# Zero-flux Soret profile around a hot filament

Let $c$ be the number density of oxygen vacancies, $D>0$ their diffusion coefficient, $T$ the local temperature and $k$ Boltzmann's constant. The vacancy flux is written

$$\mathbf J=-D\left[\nabla c+\frac{cQ}{kT^2}\nabla T\right].\tag{1}$$

This fixes the sign convention for the heat of transport $Q$: positive $Q$ drives vacancies towards the cold side, negative $Q$ towards the hot side. In a closed, connected region with constant $Q$, the stationary profile is

$$\frac{c(T)}{c(T_0)}=\exp\left[\frac{Q}{k}\left(\frac1T-\frac1{T_0}\right)\right],\tag{2}$$

where $T_0$ is the temperature at a reference point. We obtain this from hop rates on two sites, which give the exponential, and on three sites, the smallest network with a loop, which show why the geometry drops out. The general proof and a cylindrical filament follow.

## The hopping model

The premises are these:

- Vacancies are dilute and independent, so it suffices to follow the probability $p_i$ that one vacancy sits on site $i$.
- They are neither created nor destroyed, and $\sum_i p_i=1$.
- All sites are equivalent apart from their temperatures. No electric or elastic force acts on a vacancy.
- The site temperatures $T_i$ are prescribed and constant in time. We write $\beta_i=1/(kT_i)$.

A hop needs the activation energy $E=E_o+E_d$. The model takes the part $E_o$ to be supplied at the vacancy's origin and the part $E_d$ at its destination, each with the Boltzmann factor of its own site. The rate from $i$ to $j$ is

$$w_{ij}=\nu_{ij}\exp(-E_o\beta_i-E_d\beta_j),\qquad \nu_{ij}=\nu_{ji}.\tag{3}$$

The prefactors $\nu_{ij}$ carry the geometry: they say which sites are joined and how strongly. At uniform temperature, Eq. (3) is an Arrhenius rate with barrier $E$. Define

$$Q=E_o-E_d .$$

The continuum limit below shows that this is the $Q$ of Eq. (1). An oxygen ion moves opposite to the vacancy, so the vacancy's destination is the site that the ion leaves. Negative $Q$ therefore means that the larger part of the activation energy is supplied where the ion starts.

In terms of $E$ and $Q$ the rate is

$$w_{ij}=\nu_{ij}\exp\left[-\frac E2(\beta_i+\beta_j)+\frac Q2(\beta_j-\beta_i)\right].\tag{4}$$

The prefactor and the term in $E$ are symmetric in $i$ and $j$. They cancel in the ratio of forward and backward rates:

$$\frac{w_{ij}}{w_{ji}}=e^{Q(\beta_j-\beta_i)}.\tag{5}$$

The net probability current from $i$ to $j$ and the master equation are

$$I_{ij}=p_iw_{ij}-p_jw_{ji},\qquad \frac{dp_i}{dt}=-\sum_j I_{ij}.\tag{6}$$

We label the sites 0 (rim), 1 (shoulder) and 2 (core), with $T_0<T_1<T_2$.

## Two sites: the exponential

Keep the rim, the core and the bond between them. With $p_0=1-p_2$, Eq. (6) becomes $dp_2/dt=w_{02}(1-p_2)-w_{20}p_2$. Its solution is

$$p_2(t)=p_2^\infty+\left[p_2(0)-p_2^\infty\right]e^{-t/\tau},\qquad p_2^\infty=\frac{w_{02}}{w_{02}+w_{20}},\qquad \frac1\tau=w_{02}+w_{20}.$$

At long times, by Eq. (5),

$$\frac{p_2}{p_0}=\frac{w_{02}}{w_{20}}=\exp\left[\frac Qk\left(\frac1{T_2}-\frac1{T_0}\right)\right].$$

This is Eq. (2), obtained without expanding in the temperature difference. The bracket $1/T_2-1/T_0$ is negative, so for $Q<0$ the vacancy is more likely to be found in the core.

With a single bond, a stationary state must have zero current. A test of geometry needs two routes from rim to core, because a stationary current could then go up one route and return along the other.

## Three sites: the geometry drops out

Join all three sites in a ring. For arbitrary positive rates, the stationary solution of Eq. (6) is $p_i=W_i/W$, with $W=W_0+W_1+W_2$ and

$$\begin{aligned}
W_0&=w_{10}w_{20}+w_{12}w_{20}+w_{21}w_{10},\\
W_1&=w_{01}w_{21}+w_{02}w_{21}+w_{20}w_{01},\\
W_2&=w_{02}w_{12}+w_{01}w_{12}+w_{10}w_{02}.
\end{aligned}\tag{7}$$

Each term of $W_i$ is a pair of hops that leads both other sites to site $i$. Inserting these weights into the currents gives the same value on all three bonds,

$$I_{01}=I_{12}=I_{20}=I=\frac{w_{01}w_{12}w_{20}-w_{10}w_{21}w_{02}}{W}.\tag{8}$$

Every site thus gains as much as it loses, which confirms that the state is stationary.

Now use Eq. (5). The ratio of the two products in Eq. (8) is

$$\frac{w_{01}w_{12}w_{20}}{w_{10}w_{21}w_{02}}=e^{Q[(\beta_1-\beta_0)+(\beta_2-\beta_1)+(\beta_0-\beta_2)]}=1 .$$

Hence $I=0$. Each bond is balanced separately, and

$$p_i=\frac{e^{Q\beta_i}}{e^{Q\beta_0}+e^{Q\beta_1}+e^{Q\beta_2}}.\tag{9}$$

Neither $E$ nor any $\nu_{ij}$ appears. Strengthening a bond, weakening it or cutting one of the three leaves the occupations unchanged.

These quantities do set the speed of relaxation. Write Eq. (6) as $d\mathbf p/dt=M\mathbf p$, and let $S$ be the sum of the six rates. Expanding the determinant gives $\det(z\mathbb 1-M)=z(z^2+Sz+W)$. The root $z=0$ belongs to the stationary state. The other two modes decay as $e^{-\lambda_\pm t}$, with

$$\lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4W}\right).\tag{10}$$

Since $S$ and $W$ are positive, both $\lambda_\pm$ have positive real parts, and any initial distribution tends to the stationary one.

## Numbers for a hot spot in a model oxide

The setting is a hot spot in TiO₂ whose surroundings are at 700 K. The shoulder is at 800 K and the core at 900 K. We assume $E_o$ = 0.3 eV, $E_d$ = 0.7 eV and a common prefactor $\nu$ = 1.0 × 10¹³ s⁻¹ on all bonds. Then $E$ = 1.0 eV and $Q$ = −0.40 eV. All results below, including the sign of $Q$, belong to this model and are not measured properties of TiO₂.

Equation (3) gives the rates:

| Bond | Towards the hotter site (s⁻¹) | Towards the colder site (s⁻¹) | Ratio |
|---|---|---|---|
| 0–1 | 2.69 × 10⁶ | 1.18 × 10⁶ | 2.291 |
| 1–2 | 1.55 × 10⁷ | 8.13 × 10⁶ | 1.905 |
| 0–2 | 8.32 × 10⁶ | 1.91 × 10⁶ | 4.365 |

The product of the first two ratios equals the third, which is the condition $I=0$. Equation (9) gives the occupations:

| Site | $T_i$ (K) | $\beta_i$ (eV⁻¹) | $p_i$ | $p_i/p_0$ |
|---|---|---|---|---|
| 0, rim | 700 | 16.58 | 0.131 | 1 |
| 1, shoulder | 800 | 14.51 | 0.299 | 2.291 |
| 2, core | 900 | 12.89 | 0.570 | 4.365 |

The ring relaxes with the times $1/\lambda_-$ = 79.4 ns and $1/\lambda_+$ = 39.8 ns. The two-site model reaches the same core-to-rim ratio with $\tau$ = 97.8 ns. Exchanging $E_o$ and $E_d$ reverses the sign of $Q$ and depletes the core, to $p_2/p_0$ = 0.229.

## A different $Q$ on one bond drives a circulating current

Give the direct bond 0–2 its own heat of transport $Q'$ in Eq. (4), keeping $E$ fixed. The exponents around the ring no longer cancel:

$$\frac{w_{01}w_{12}w_{20}}{w_{10}w_{21}w_{02}}=e^{(Q'-Q)(\beta_0-\beta_2)}.$$

For $Q'\ne Q$, Eq. (8) gives a circulating current. The state is still stationary, but its bonds are not balanced and Eq. (9) does not apply.

The next table evaluates Eqs. (7) and (8) for $Q'=Q$ and for the assumed alternative $Q'=0$. In each case the direct bond is also strengthened by an assumed factor of 100.

| Direct bond 0–2 | $\nu_{02}/\nu$ | $p_2/p_0$ | $I$ (s⁻¹) |
|---|---|---|---|
| cut | 0 | 4.365 | 0 |
| $Q'=Q$ | 1 | 4.365 | 0 |
| $Q'=Q$ | 100 | 4.365 | 0 |
| $Q'=0$ | 1 | 1.423 | 5.14 × 10⁵ |
| $Q'=0$ | 100 | 1.005 | 7.25 × 10⁵ |

With one common $Q$ the three networks give the same ratio. With $Q'=0$ the current is positive: the vacancy climbs to the core by way of the shoulder and returns along the direct bond. Strengthening that bond then pushes the ratio towards 1, so the distribution depends on the geometry.

## Any network, and the continuum

For any number of sites with a common $Q$, define

$$u_i=p_ie^{-Q\beta_i},\qquad g_{ij}=\nu_{ij}e^{-E_d(\beta_i+\beta_j)}=g_{ji}.$$

Equation (3) reads $w_{ij}=g_{ij}e^{-Q\beta_i}$, so $I_{ij}=g_{ij}(u_i-u_j)$. In a stationary state $\sum_jI_{ij}=0$ on every site. Multiply by $u_i$, sum over $i$ and collect the two terms of each bond:

$$0=\sum_i u_i\sum_j I_{ij}=\sum_{\text{bonds}}g_{ij}(u_i-u_j)^2 .$$

No term on the right is negative, so each one vanishes. On a connected network $u_i$ is then the same on all sites, and $p_i\propto e^{Q\beta_i}$.

To recover Eq. (1), take a stack of lattice planes along $x$ with spacing $\ell$ and a common prefactor $\nu$. Plane $i$ holds $c_i\ell$ vacancies per unit area, so the flux to the next plane $j$ is $J=\ell(c_iw_{ij}-c_jw_{ji})$. Insert Eq. (4) and expand about the midpoint of the bond, with primes on $c$, $\beta$ and $T$ denoting $d/dx$. To first order in $\ell$, $c_i=c-\ell c'/2$, $c_j=c+\ell c'/2$ and $\beta_j-\beta_i=\ell\beta'$. The leading term is

$$J=-\nu\ell^2e^{-E\beta}\left(c'-Qc\beta'\right).$$

Since $\beta'=-T'/(kT^2)$, this is Eq. (1), with

$$D=\nu\ell^2e^{-E/kT},\qquad Q=E_o-E_d.\tag{11}$$

The network proof carries over. With $u=c\,e^{-Q\beta}$ and constant $Q$, Eq. (1) becomes $\mathbf J=-De^{Q\beta}\nabla u$. Take a bounded, connected region with outward normal $\mathbf n$. In a stationary state $\nabla\cdot\mathbf J=0$, and the divergence theorem gives

$$\int De^{Q\beta}|\nabla u|^2\,dV=-\oint u\,\mathbf J\cdot\mathbf n\,dA .$$

For impermeable walls the right side is zero. Then $u$ is constant, $\mathbf J=0$ everywhere, and Eq. (2) follows for any shape of the region and any positive $D(\mathbf r)$.

If part of the wall is a reservoir that fixes $u=u_0$, the same argument applied to $u-u_0$ gives Eq. (2) again. Two reservoirs with different values of $u$ exclude a constant $u$ and drive a flux through the region.

## Comparison with a filament

Take a cylindrical core of radius $a$ = 5 nm held at the uniform temperature $T_2$. An impermeable coaxial wall at $b$ = 50 nm is held at $T_0$. Vacancies pass freely between the core and its surroundings, and both have the same $Q$. For comparison, take also a slab of half-width $a$ and a sphere of radius $a$, each with its wall at $r=b$.

Between $a$ and $b$ we assume constant thermal conductivity and no heat sources, so that $\nabla^2T=0$. The solution is $T=T_0+(T_2-T_0)\,\phi(r)$, with

$$\phi_{\text{slab}}=\frac{b-r}{b-a},\qquad \phi_{\text{cylinder}}=\frac{\ln(b/r)}{\ln(b/a)},\qquad \phi_{\text{sphere}}=\frac{1/r-1/b}{1/a-1/b}.$$

Let $f(r)=\exp\{Q[\beta(r)-\beta_0]\}$, so that $c(r)=c(b)f(r)$. Conservation of vacancies fixes $c(b)$ in terms of the mean density $\bar c$:

$$\frac{\bar c}{c(b)}=\frac{1}{b^d}\left[a^df(a)+d\int_a^b f(r)\,r^{d-1}\,dr\right],\tag{12}$$

where $d=1,2,3$ for slab, cylinder and sphere.

In the table, the continuum core-to-rim ratios come from integrating the zero-flux condition $d\ln c/dr=-(Q/kT^2)\,dT/dr$ numerically along each temperature profile. The radius $r_1$ is where $T=T_1$. For the ring, the mean occupation is 1/3.

| System | Core/rim | Rim/mean | Core/mean | $r_1$ (nm) |
|---|---|---|---|---|
| Three-site ring | 4.365 | 0.392 | 1.71 | – |
| Slab | 4.365 | 0.382 | 1.67 | 27.5 |
| Cylindrical filament | 4.365 | 0.653 | 2.85 | 15.8 |
| Sphere | 4.365 | 0.895 | 3.91 | 9.09 |

The three-site model gives the same core-to-rim ratio as all three continuous systems. Geometry decides where a given temperature is reached and, through Eq. (12), the normalisation. From slab to cylinder to sphere, the rim is depleted less and the core density rises further above the mean.

How does the geometry shape the profile between core and wall? The plot shows $c(r)/c(b)$ from Eq. (2) for $Q$ = −0.40 eV, with the core ($a$ = 5 nm) at 900 K and the wall ($b$ = 50 nm) at 700 K. All three profiles share the ring's core value 4.365, but the enrichment is confined more tightly from slab to cylinder to sphere, and each curve passes the ring's shoulder value 2.291 at its own radius $r_1$.

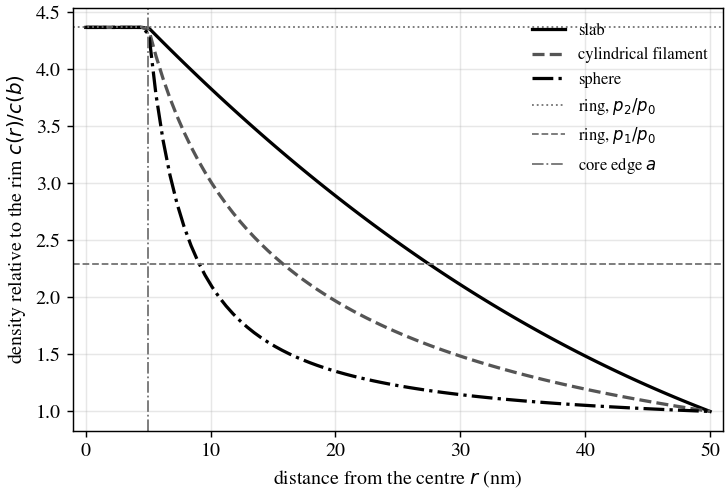

Zero flux is a balance between drift and diffusion. To put numbers on the drift, assume a hop length equal to the c-axis lattice constant of rutile, $\ell$ = 2.95889 Å (compiled value at 295 K, Burdett 1987). Equation (11) gives $D$ = 5.53 × 10⁻¹⁰ cm²/s at the rim and 2.20 × 10⁻⁸ cm²/s in the core.

Just outside the cylindrical core the temperature falls outwards by 17.4 K/nm. The drift velocity in Eq. (1), $v=-(DQ/kT^2)\,dT/dr$, points inwards there and has the magnitude 0.219 mm/s. In the stationary state, outward diffusion cancels this drift at every radius. Both terms are proportional to $D$, which is why $D$ is absent from Eq. (2).

## Range of validity

Equation (2) rests on the following premises:

- The vacancies are dilute, independent and conserved, and they occupy equivalent sites.
- No electric or elastic force acts on them.
- The temperature field is prescribed and constant in time, and the vacancy distribution has become stationary.
- $Q$ has one value throughout the region.
- The region is bounded and connected, and its walls are impermeable or in contact with reservoirs that share one value of $c\,e^{-Q/kT}$.